# Reading the nuclear charge from a 1s level

Two ions, P and Q, each have one electron and a point nucleus of charge $Z$, unknown to you. In Rydberg units the potential is $V=-2Z/r$ and $c=274$. Eliminating the small component of the Dirac equation gives the kinetic operator $p\cdot A^{-1}p$, with $A(r)=1+(E-V)/c^2$. The energy $E$ must therefore be put in before the lowest s eigenvalue, $\lambda(E)$, can come out. Below, $x=E/c^2$ is the position on the horizontal axis.

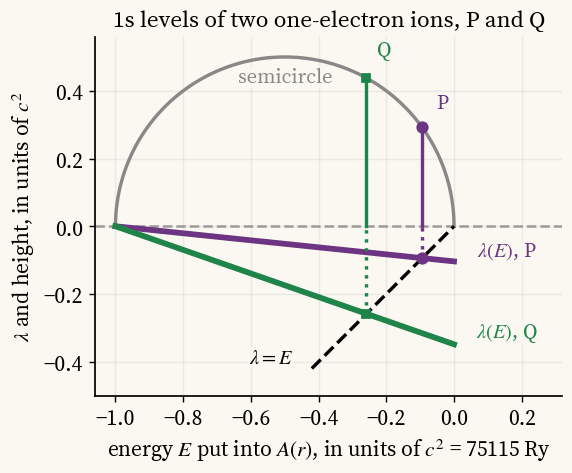

**1. Which point on each coloured line is a true 1s level?**

The one on the black dashed line. Only there does the energy that comes out equal the energy put in. Follow the vertical line up from each crossing: it carries the level to a marker on the semicircle.

**2. What are the two nuclear charges?**

The Dirac 1s energy for a point nucleus is

$$x=-\tfrac12+\tfrac12\sqrt{1-(Z\alpha)^2},\qquad \alpha=\tfrac1{137}.$$

The marker thus lies a horizontal distance $\tfrac12\sqrt{1-(Z\alpha)^2}$ from the centre of the semicircle. The radius is $\tfrac12$, so Pythagoras leaves a height $h=Z\alpha/2$, and

$$Z=274\,h.$$

Read the heights of the two upper markers and multiply. You should land near 80 for P, a mercury ion, and near 120 for Q, a model ion of an element not yet made.

**3. Why are the coloured lines straight, and why do they meet at the left?**

Let $a=1+x$ and measure length by $s=ar$. The potential becomes $a$ times its old form, $-2Z/s$. The function $A$ also gains a factor $a$ relative to its form at $E=0$. The two momenta contribute $a^2$, and dividing by $A$ leaves one $a$. The whole operator is multiplied by $a$, hence

$$\lambda(E)=(1+x)\,\lambda(0).$$

Every such line passes through zero at $x=-1$, whatever the charge. This relies on the $1/r$ potential; screening by other electrons would spoil the scaling.

**4. Erase everything except the green line. Can you still find Q's charge?**

Yes: its right end is enough. Call the depth there $k$, in units of $c^2$. The true level obeys $x=-k(1+x)$, so $x=-k/(1+k)$. On the semicircle $h^2=-x(1+x)$, which gives

$$Z=274\,\frac{\sqrt{k}}{1+k}.$$

With $k\approx0.35$, this is $274\times0.592/1.35\approx120$, in agreement with the marker's height.

The formula also shows how steep a line can become. As $k$ grows to 1, $Z$ rises to 137 and the marker reaches the top of the semicircle. Beyond that charge the square root in question 2 is no longer real, and the point-nucleus formula gives no 1s level.